# How do the critical dimensions and exponents of an m-axial Lifshitz point follow from a momentum-shell calculation?

**Question**

I can do the momentum-shell renormalisation of the ordinary $O(n)$ model. At a Lifshitz point, however, the $k^2$ term vanishes along $m$ of the $d$ directions, and the propagator becomes $1/(r+p^2+k^4)$, where $\mathbf k$ has $m$ components and $\mathbf p$ has $d-m$. Which shell do I integrate out, and how do I rescale $\mathbf k$? How do I get the upper and lower critical dimensions, the exponents to first order in $\epsilon$, and the law by which the modulation vector vanishes?

I would also like to see numbers for a model of the ferroelectric Sn₂P₂(SeₓS₁₋ₓ)₆ with a Lifshitz point assumed at $x_L$ = 0.28.

**Answer**

Use shells of constant $p^2+k^4$. In the integrals over such shells each $k$ direction counts as half a dimension, so the expansion is organised by $D=d-m/2$ in place of $d$.

## 1. Premises

The order parameter $\mathbf s(\mathbf R)$ is a real field with $n$ components. Space splits into $m$ "parallel" directions, with wave vector $\mathbf k$, and $d-m$ "perpendicular" directions, with wave vector $\mathbf p$. We take $1\le m<8$ and $d>m$. The statistical weight is $e^{-H}$, with

$$H=\int d^dR\left[\frac r2\,\mathbf s^2+\frac12(\nabla_\perp\mathbf s)^2+\frac c2(\nabla_\parallel\mathbf s)^2+\frac12(\nabla_\parallel^2\mathbf s)^2+u\,(\mathbf s^2)^2-\mathbf h\cdot\mathbf s\right].\tag{1}$$

The uniform field $\mathbf h$ is zero unless it is mentioned. The further premises are these.

1. The interactions are local, with no long-range dipolar or elastic term, and $u>0$. At $\mathbf h=0$ the model is invariant under $O(n)$ and under rotations and reflections within each of the two subspaces.
2. The modes are cut off at $p^2+k^4=1$. The units of the field and of the two kinds of length are chosen to make this cutoff and the coefficients of $p^2$ and $k^4$ equal to one.
3. The effect of eliminating a shell of modes can be expanded in powers of the couplings and of the gradients. The dimension $d$ is continued to real values, and its distance $\epsilon$ from the upper critical dimension is treated as small.
4. The couplings are smooth functions of the temperature $T$ and of a second control parameter, the composition $x$.

The quadratic part of (1) gives the propagator of each component,

$$G(\mathbf p,\mathbf k)=\frac1{r+p^2+ck^2+k^4}.\tag{2}$$

## 2. The Lifshitz point in mean-field theory

The disordered state becomes unstable when the minimum of $G^{-1}$ reaches zero. For $c>0$ the minimum lies at $p=k=0$, so a uniform order sets in at $r=0$. For $c<0$, complete the square:

$$G^{-1}=r-\frac{c^2}4+p^2+\left(k^2+\frac c2\right)^2.$$

The instability now occurs at $r=c^2/4$, towards a modulated state with wave number

$$k_0=\sqrt{-c/2}.\tag{3}$$

The two instability lines meet at $r=c=0$. This is the Lifshitz point, and (2) reduces to your propagator on the line $c=0$. If we define $\beta_k$ by $k_0\propto|x-x_L|^{\beta_k}$ along the boundary of the modulated phase, a coefficient $c$ that crosses zero linearly gives the mean-field value $\beta_k=1/2$.

## 3. The integration measure

Introduce a radius $\omega$ and an angle $\psi$ by

$$p=\omega\cos\psi,\qquad k^2=\omega\sin\psi,\qquad 0\le\psi\le\frac\pi2,$$

so that $p^2+k^4=\omega^2$. Let $\Omega_j=2\pi^{j/2}/\Gamma(j/2)$ be the area of the unit sphere in $j$ dimensions. We have $k^{m-1}dk=\tfrac12(k^2)^{m/2-1}d(k^2)$ and $dp\,d(k^2)=\omega\,d\omega\,d\psi$. After integration over the directions of $\mathbf p$ and $\mathbf k$, the measure is therefore

$$\frac{d^{d-m}p\,d^mk}{(2\pi)^d}\to\frac{\Omega_{d-m}\Omega_m}{2(2\pi)^d}\,\omega^{D-1}d\omega\,(\cos\psi)^{d-m-1}(\sin\psi)^{m/2-1}d\psi,\qquad D=d-\frac m2.$$

The integral over $\psi$ is half of the Euler beta function $B\big(\frac{d-m}2,\frac m4\big)$, and it converges because $d>m>0$. For a function $F$ of the magnitudes $p$ and $k$ we obtain

$$\int\frac{d^{d-m}p\,d^mk}{(2\pi)^d}\,F=K\int d\omega\,\omega^{D-1}\langle F\rangle,\qquad K=\frac{\Omega_{d-m}\Omega_m}{4(2\pi)^d}\,B\!\left(\frac{d-m}2,\frac m4\right).\tag{4}$$

Here $\langle F\rangle$ is the average over $\psi$ with the normalised weight proportional to $(\cos\psi)^{d-m-1}(\sin\psi)^{m/2-1}$. For a function of $p^2+k^4$, equation (4) is a radial integral in $D$ dimensions.

## 4. Rescaling and the upper critical dimension

Rescale the two subspaces by different powers of a factor $b>1$:

$$\mathbf p'=b\,\mathbf p,\qquad\mathbf k'=b^\theta\mathbf k,\qquad\mathbf s'=b^\Delta\mathbf s.$$

The volume element becomes $d^dR=b^{D_\theta}d^dR'$, with

$$D_\theta=d-m+\theta m.$$

Each field in (1) supplies a factor $b^{-\Delta}$, each perpendicular derivative $b^{-1}$, and each parallel derivative $b^{-\theta}$. The coefficients are thus multiplied by the following powers of $b$.

| Coefficient | Power of $b$ |
|---|---|
| of $p^2$ | $D_\theta-2\Delta-2$ |
| of $k^4$ | $D_\theta-2\Delta-4\theta$ |
| $r$ | $D_\theta-2\Delta$ |
| $c$ | $D_\theta-2\Delta-2\theta$ |
| $u$ | $D_\theta-4\Delta$ |
| $h$ | $D_\theta-\Delta$ |

At $u=0$ the modes are independent, so eliminating some of them leaves the coefficients of the others unchanged. Keeping the coefficients of $p^2$ and $k^4$ equal to one requires the first two powers to vanish. This gives $\theta=1/2$, $D_\theta=D$ and $\Delta=(D-2)/2$, and hence

$$r'=b^2r,\qquad c'=b\,c,\qquad u'=b^{4-D}u.$$

A small $u$ shrinks for $D>4$ and grows for $D<4$. The upper critical dimension and the expansion parameter are therefore

$$\boxed{d_c=4+\frac m2},\qquad\epsilon=d_c-d=4-D.\tag{5}$$

The premise $m<8$ ensures that $d_c>m$.

The same threshold appears in the integral of $G^2$, which by Section 6 sets the relative correction to $u$. For $c=0$ and $0<D<4$, the substitution $\omega=\sqrt r\,z$ gives, as $r\to0^+$,

$$K\int_0^1\frac{\omega^{D-1}d\omega}{(r+\omega^2)^2}\simeq\frac K2\,B\!\left(\frac D2,2-\frac D2\right)r^{-\epsilon/2}.$$

This diverges for $d<d_c$, whereas for $d>d_c$ the integral on the left stays finite at $r=0$.

Power counting also shows that (1) contains the terms we need. A term with $2j$ fields, $i_\perp$ perpendicular derivatives and $i_\parallel$ parallel derivatives scales at $D=4$ with the power $4-2j-i_\perp-i_\parallel/2$. By symmetry $i_\perp$ and $i_\parallel$ are even. The power is then non-negative for the five $O(n)$-invariant terms of (1) and is at most $-1$ for every other term, so the other terms are irrelevant for small $\epsilon$.

## 5. The lower critical dimension for n > 1

Suppose that there is an ordered state of fixed amplitude $M$ whose $k^2$ stiffness vanishes, which is the Lifshitz condition. Write $\mathbf s=M(\sqrt{1-\boldsymbol\tau^2},\boldsymbol\tau)$, where $\boldsymbol\tau$ has $n-1$ components. The terms of (1) without gradients do not depend on $\boldsymbol\tau$. To second order in $\boldsymbol\tau$, the rest is

$$H=\frac{M^2}2\int d^dR\left[(\nabla_\perp\boldsymbol\tau)^2+(\nabla_\parallel^2\boldsymbol\tau)^2\right].$$

By equipartition each component has the propagator $1/[M^2(p^2+k^4)]$. With an infrared cutoff $\omega_0$, equation (4) gives the thermal mean square

$$\overline{\boldsymbol\tau^2}=\frac{(n-1)K}{M^2}\int_{\omega_0}^1\omega^{D-3}d\omega=\frac{(n-1)K}{M^2}\,\frac{1-\omega_0^{D-2}}{D-2}.$$

As $\omega_0\to0$ this stays finite for $D>2$. It diverges as $\ln(1/\omega_0)$ for $D=2$ and as a power for $D<2$, which contradicts the requirement $\boldsymbol\tau^2\le1$. Within this harmonic theory the supposed order is therefore destroyed at and below

$$\boxed{d_l=2+\frac m2}\qquad(n>1).\tag{6}$$

This threshold lies in our range $d>m$ when $m<4$. For $n=1$ there is no transverse component, and the argument gives no bound.

## 6. Eliminating one shell

Split the field as $\mathbf s=\mathbf S+\boldsymbol\sigma$, where $\boldsymbol\sigma$ contains the modes with $1/b<\omega<1$ and $\mathbf S$ contains the slower ones. Put $b=e^{d\ell}$ with $d\ell$ infinitesimal. By (4), the shell integrals of powers of the propagator are

$$I_j=\int_{\rm shell}G^j=K\,d\ell\,\left\langle(1+r+ck^2)^{-j}\right\rangle,\tag{7}$$

where $k^2=\sin\psi$ on the shell.

**Terms without gradients.** To find the new $r$ and $u$, take $\mathbf S$ uniform. Terms linear in $\boldsymbol\sigma$ then integrate to zero, because $\boldsymbol\sigma$ has no component at zero wave vector. The part of the interaction quadratic in $\boldsymbol\sigma$ is

$$u\left[2\mathbf S^2\boldsymbol\sigma^2+4(\mathbf S\cdot\boldsymbol\sigma)^2\right].\tag{8}$$

It adds $12uS^2$ to $G^{-1}$ for the component of $\boldsymbol\sigma$ along $\mathbf S$, and $4uS^2$ for each of the $n-1$ components across it. The Gaussian integral over $\boldsymbol\sigma$ therefore adds to the energy density, up to a constant,

$$\delta V=\frac12\int_{\rm shell}\left[\ln(1+12uS^2G)+(n-1)\ln(1+4uS^2G)\right].$$

Expand with $\ln(1+z)=z-z^2/2+\dots$ The first order contains $12+4(n-1)=4(n+2)$ and the second contains $144+16(n-1)=16(n+8)$, so

$$\delta V=2(n+2)\,uI_1S^2-4(n+8)\,u^2I_2S^4+\dots$$

Comparison with $\tfrac12rS^2+uS^4$ gives

$$\delta r=4(n+2)\,uI_1,\qquad\delta u=-4(n+8)\,u^2I_2.\tag{9}$$

The terms cubic and quartic in $\boldsymbol\sigma$ produce diagrams with two or more loops. These need at least two vertices to contribute to $r$ and at least three to contribute to $u$, so they are of order $u^2$ and $u^3$ respectively.

**Terms with gradients.** Now let $\mathbf S$ vary in space. To first order in $u$, the correction to $H$ is the Gaussian average of the interaction over $\boldsymbol\sigma$. At coincident points the average of $\sigma_a\sigma_b$ is $\delta_{ab}I_1$, so (8) averages to $2(n+2)uI_1\mathbf S(\mathbf R)^2$. This contains no derivative of $\mathbf S$. The coefficients of $p^2$, $k^2$ and $k^4$ therefore receive no correction of first order in $u$.

Write the factors that the coefficients of $p^2$ and $k^4$ acquire as $b^\eta$ and $b^\zeta$. We have just shown that $\eta$ and $\zeta$ are $O(u^2)$. Restoring both coefficients to one with the table of Section 4 requires

$$D_\theta-2\Delta-2+\eta=0,\qquad D_\theta-2\Delta-4\theta+\zeta=0.$$

The solution is

$$\Delta=\frac{D_\theta-2+\eta}2,\qquad\theta=\frac{2-\eta+\zeta}4=\frac12+O(u^2).\tag{10}$$

For the rescaling to restore the cutoff, the inner surface of the shell has to be $b^2p^2+b^{4\theta}k^4=1$. By (10) this changes (7) by a relative amount $O(u^2)$, which is beyond the order kept in (9).

## 7. Flow equations and fixed point

Define $g=4Ku$. Combining (7), (9) and (10) with the rescaling gives

$$\begin{aligned}\frac{dr}{d\ell}&=2r+(n+2)\,g\left\langle\frac1{1+r+ck^2}\right\rangle+O(g^2),\\\frac{dc}{d\ell}&=c+O(g^2),\\\frac{dg}{d\ell}&=\epsilon g-(n+8)\,g^2\left\langle\frac1{(1+r+ck^2)^2}\right\rangle+O(g^3).\end{aligned}\tag{11}$$

For $\epsilon>0$ the Gaussian fixed point $r=c=g=0$ is unstable in the direction of $g$. Look for a second fixed point with $g^*$ of order $\epsilon$. The first two equations make $r^*$ of order $\epsilon$ and $c^*$ of order $\epsilon^2$, so both averages equal $1+O(\epsilon)$. The third and first equations then give

$$g^*=\frac\epsilon{n+8}+O(\epsilon^2),\qquad r^*=-\frac{(n+2)\,\epsilon}{2(n+8)}+O(\epsilon^2).$$

Inserting this $g^*$ in (10) yields

$$\boxed{\theta=\frac12+O(\epsilon^2)},\qquad\eta=O(\epsilon^2),\qquad D_\theta=4-\epsilon+O(\epsilon^2).\tag{12}$$

Next linearise (11) in the deviations of $(r,c,g)$ from the fixed point. With $\mu=\langle k^2\rangle$, the matrix of derivatives is

$$\begin{pmatrix}2-(n+2)g^*&-(n+2)\mu g^*&n+2+O(\epsilon)\\0&1&O(\epsilon)\\0&0&\epsilon-2(n+8)g^*\end{pmatrix}+O(\epsilon^2).$$

The displayed matrix is triangular, and its diagonal entries tend to the distinct values $2$, $1$ and $0$ as $\epsilon\to0$. The remainder therefore shifts the eigenvalues by $O(\epsilon^2)$, and to that accuracy they are

$$y_t=2-\frac{n+2}{n+8}\,\epsilon,\qquad y_w=1,\qquad y_g=-\epsilon.\tag{13}$$

The constants $K$ and $\mu$ have dropped out, so at this order the eigenvalues depend on $m$ through $\epsilon$ alone.

Since $y_g<0$, the fixed point attracts the flow in the third eigendirection. The other two eigendirections are relevant. Call their scaling fields $t$ and $w$; to linear order these are the combinations of the deviations given by the left eigenvectors, and they transform as $t'=b^{y_t}t$ and $w'=b^{y_w}w$.

The Lifshitz point is $t=w=0$. These two conditions fix a point $(T_L,x_L)$ of the phase diagram. We take the map from $(T,x)$ to $(t,w)$ to have a non-zero Jacobian there, with $\partial t/\partial T\ne0$.

## 8. The exponents

Take $\epsilon>0$, and assume that the scaling functions are regular at $g^*>0$, so that the irrelevant field can be set to zero.

**Correlation lengths.** One step divides perpendicular lengths by $b$ and parallel lengths by $b^\theta$. On the disordered side the two correlation lengths thus obey

$$\xi_p(t,w)=b\,\xi_p(b^{y_t}t,b^{y_w}w),\qquad\xi_k(t,w)=b^\theta\xi_k(b^{y_t}t,b^{y_w}w).$$

Choose $b=|t|^{-1/y_t}$. At $w=0$ this gives $\xi_p\propto|t|^{-\nu_p}$ and $\xi_k\propto|t|^{-\nu_k}$, with $\nu_p=1/y_t$ and $\nu_k=\theta\nu_p$. Expanding the reciprocal of (13),

$$\boxed{\nu_p=\frac12+\frac{n+2}{4(n+8)}\,\epsilon+O(\epsilon^2)},\qquad\nu_k=\frac14+\frac{n+2}{8(n+8)}\,\epsilon+O(\epsilon^2).\tag{14}$$

For $w\ne0$ the second argument becomes $w/|t|^\phi$, with the crossover exponent

$$\phi=\frac{y_w}{y_t}=\nu_p+O(\epsilon^2).\tag{15}$$

On the path $x=x_L$, the field $t$ is linear in $T-T_L$ and $w$ is at most of that order. Because $\phi<1$ for small $\epsilon$, the ratio $w/|t|^\phi$ tends to zero. The exponents found at $w=0$ therefore describe a temperature scan at the Lifshitz composition.

**Free energy.** The transformation preserves the partition function and divides the volume by $b^{D_\theta}$. The uniform field couples to the mode of zero wave vector, which is not in the shell, so its eigenvalue is the power in the table, $y_h=D_\theta-\Delta$. The singular part of the free-energy density then satisfies

$$f(t,w,h)=b^{-D_\theta}f(b^{y_t}t,b^{y_w}w,b^{y_h}h).\tag{16}$$

At $w=h=0$ the same choice of $b$ gives $f\propto|t|^{\nu_pD_\theta}$. The specific-heat exponent is defined by $f\propto|t|^{2-\alpha}$, so the hyperscaling law takes the anisotropic form

$$\boxed{2-\alpha=\nu_p\,(d-m+\theta m)}=(d-m)\,\nu_p+m\,\nu_k.\tag{17}$$

Thus $f$ scales as the inverse of the correlation volume $\xi_p^{d-m}\xi_k^m$.

**Susceptibility.** Two derivatives of (16) with respect to $h$ give the prefactor $b^{2y_h-D_\theta}$, which equals $b^{2-\eta}$ by (10). Hence $\chi\propto t^{-\gamma}$ on the disordered side, with $\gamma=(2-\eta)\nu_p$, or

$$\boxed{\gamma=1+\frac{n+2}{2(n+8)}\,\epsilon+O(\epsilon^2)}.\tag{18}$$

**Order parameter.** The amplitude of the order scales as $b^{-\Delta}$, so it vanishes as $|t|^\beta$ with $\beta=\Delta\nu_p$. Inserting $D_\theta=4-\epsilon$, $\Delta=1-\epsilon/2$ and (14) into this relation and into (17), we find

$$\alpha=\frac{4-n}{2(n+8)}\,\epsilon+O(\epsilon^2),\qquad\beta=\frac12-\frac3{2(n+8)}\,\epsilon+O(\epsilon^2).\tag{19}$$

## 9. The modulation vector

Assume that, as in Section 2, a boundary between the disordered and modulated phases ends at the Lifshitz point. The transformation maps each phase onto itself, so it maps this boundary onto itself. The boundary is therefore a flow line, $t\propto|w|^{1/\phi}$, and we can label its points by $w$.

The modulation vector lies in the parallel subspace and is multiplied by $b^\theta$ in one step. Along the boundary this means

$$k_0(w)=b^{-\theta}k_0(b^{y_w}w).$$

Choose $b$ so that $b^{y_w}|w|$ equals a fixed small constant. The last factor is then independent of $w$, and $k_0\propto|w|^{\theta/y_w}$.

Since $1/\phi>1$, the field $t$ vanishes faster than $w$ along the boundary. With the conditions on the Jacobian and on $\partial t/\partial T$ from Section 7, this makes $w$ proportional to $x-x_L$ at leading order. Using (12) and (13),

$$k_0\propto|x-x_L|^{\beta_k},\qquad\boxed{\beta_k=\frac\theta{y_w}=\frac{\nu_k}\phi=\frac12+O(\epsilon^2)}.\tag{20}$$

The first-order terms of $\nu_k$ and $\phi$ cancel in the ratio, because both come from the same factor $1/y_t$. The mean-field exponent of (3) thus survives at first order in $\epsilon$.

## 10. Numerical illustration

Model Sn₂P₂(SeₓS₁₋ₓ)₆ by (1) in $d$ = 3 dimensions. Assume $n$ = 1 polarisation component, $m$ = 1 modulation axis, the Lifshitz composition $x_L$ = 0.28, and a modulated phase on the side $x>x_L$. Premise 1 excludes dipolar forces from this model. All the numbers below are the model's, not the material's.

Equation (5) gives $d_c$ = 4.5 and $\epsilon$ = 1.5. The derivation took $\epsilon$ to be small, so we define the illustration as the extrapolation obtained by dropping every $O(\epsilon^2)$ term in (14), (15) and (18) to (20).

| Exponent | At $\epsilon=0$ | First order, $d=3$ |
|---|---|---|
| $\nu_p$ | 1/2 | 0.625 |
| $\nu_k$ | 1/4 | 0.3125 |
| $\gamma$ | 1 | 1.25 |
| $\alpha$ | 0 | 0.250 |
| $\beta$ | 1/2 | 0.250 |
| $\phi$ | 1/2 | 0.625 |
| $\beta_k$ | 1/2 | 0.500 |

These values satisfy $\alpha+2\beta+\gamma=2$. They satisfy (17) through first order: the product of the truncated factors, $\nu_p(4-\epsilon)$ = 1.5625, falls short of $2-\alpha$ = 1.7500 by the second-order term $(n+2)\epsilon^2/[4(n+8)]$ = 0.1875.

To set the scales, assume $\xi_p$ = 4 nm and $\xi_k$ = 2 nm at $x=x_L$ and $T-T_L$ = 10 K. Assume also a modulation period $2\pi/k_0$ = 15 nm on the phase boundary at $x$ = 0.38, and let the leading power laws hold from these points inwards.

The exponents (14) then fix both correlation lengths at $x=x_L$, plotted against $T-T_L$ for $\nu_p$ = 0.625 and $\nu_k$ = 0.3125, together with the $\epsilon=0$ laws through the same assumed values at 10 K. On the logarithmic axes the line for $\xi_p$ is twice as steep as that for $\xi_k$, so the correlations become more anisotropic as the Lifshitz point is approached. The first-order terms steepen both lines but leave the ratio of their slopes at $\nu_k/\nu_p=\theta=1/2$.

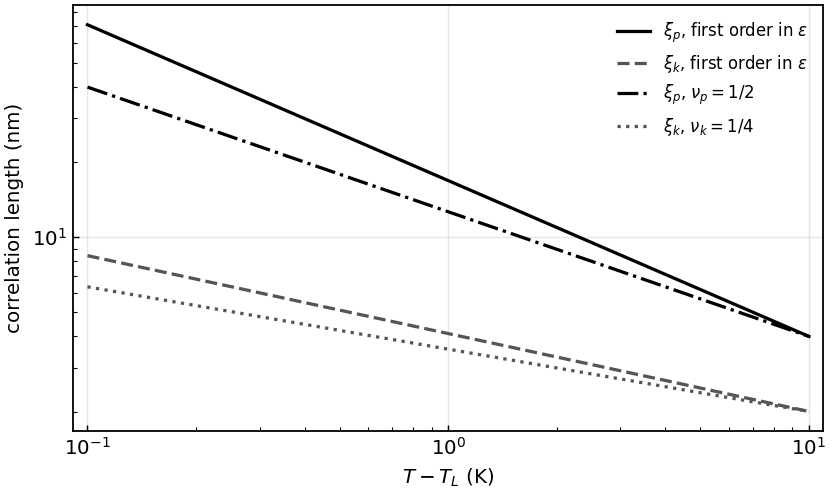

Cooling at $x_L$ to $T-T_L$ = 1 K then increases $\xi_p$ to 16.9 nm and $\xi_k$ to 4.11 nm. The ratio $\xi_p/\xi_k$ grows from 2 to 4.11, and the susceptibility grows by a factor of 17.8, against 10 for $\gamma=1$. Moving along the phase boundary to $x$ = 0.29 stretches the modulation period, by (20), to 47.4 nm.